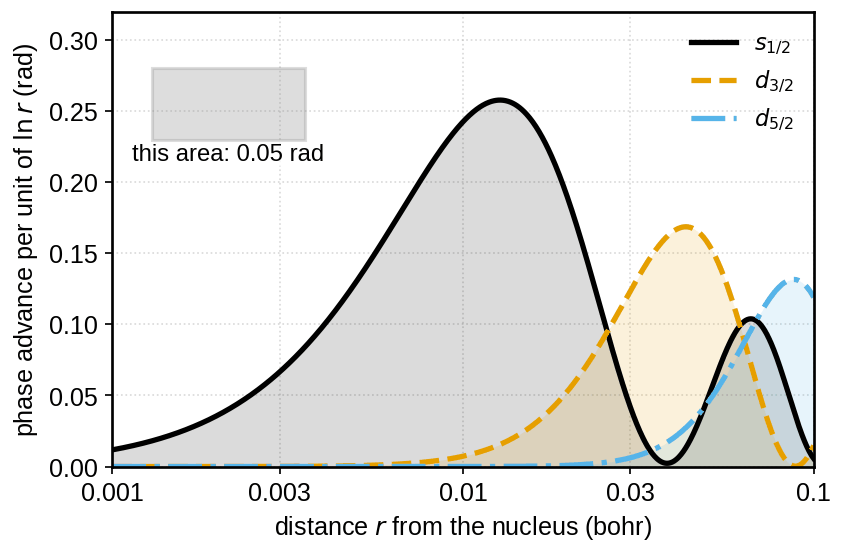

The black curve's dip near 0.04 bohr doesn't mean that the $s_{1/2}$ electron has lost its relativistic phase advance. You've read height as phase already gained, but height is the rate of gain per unit of $\ln r$, and the gained phase is the area. The curves never go below zero, so nothing is given back. The rate follows the square of the wave function's small component, and the dip marks a node of that component.

So "which orbital gains most?" has two answers.

**At a given distance**, take the highest curve. Close in it's $s_{1/2}$, around 0.04 bohr $d_{3/2}$, and at the right edge $d_{5/2}$. Follow the top outline between the last two: there is one more change of leader than that list suggests.

**In total over the range drawn**, $s_{1/2}$ wins. Its main hump is about 0.26 high and, at half height, runs from 0.005 to 0.024 bohr:

$$0.26\times\ln\frac{0.024}{0.005}\approx0.4\ \text{rad}.$$

The same estimate for the orange hump gives less than half of that. For what $s_{1/2}$ gains after the dip, hold its second hump against the grey key.

These curves are for valence electrons near a bare gold nucleus. Screening in the real atom lowers the gains, and those of $5d$ more than that of $6s$, so the total keeps its winner.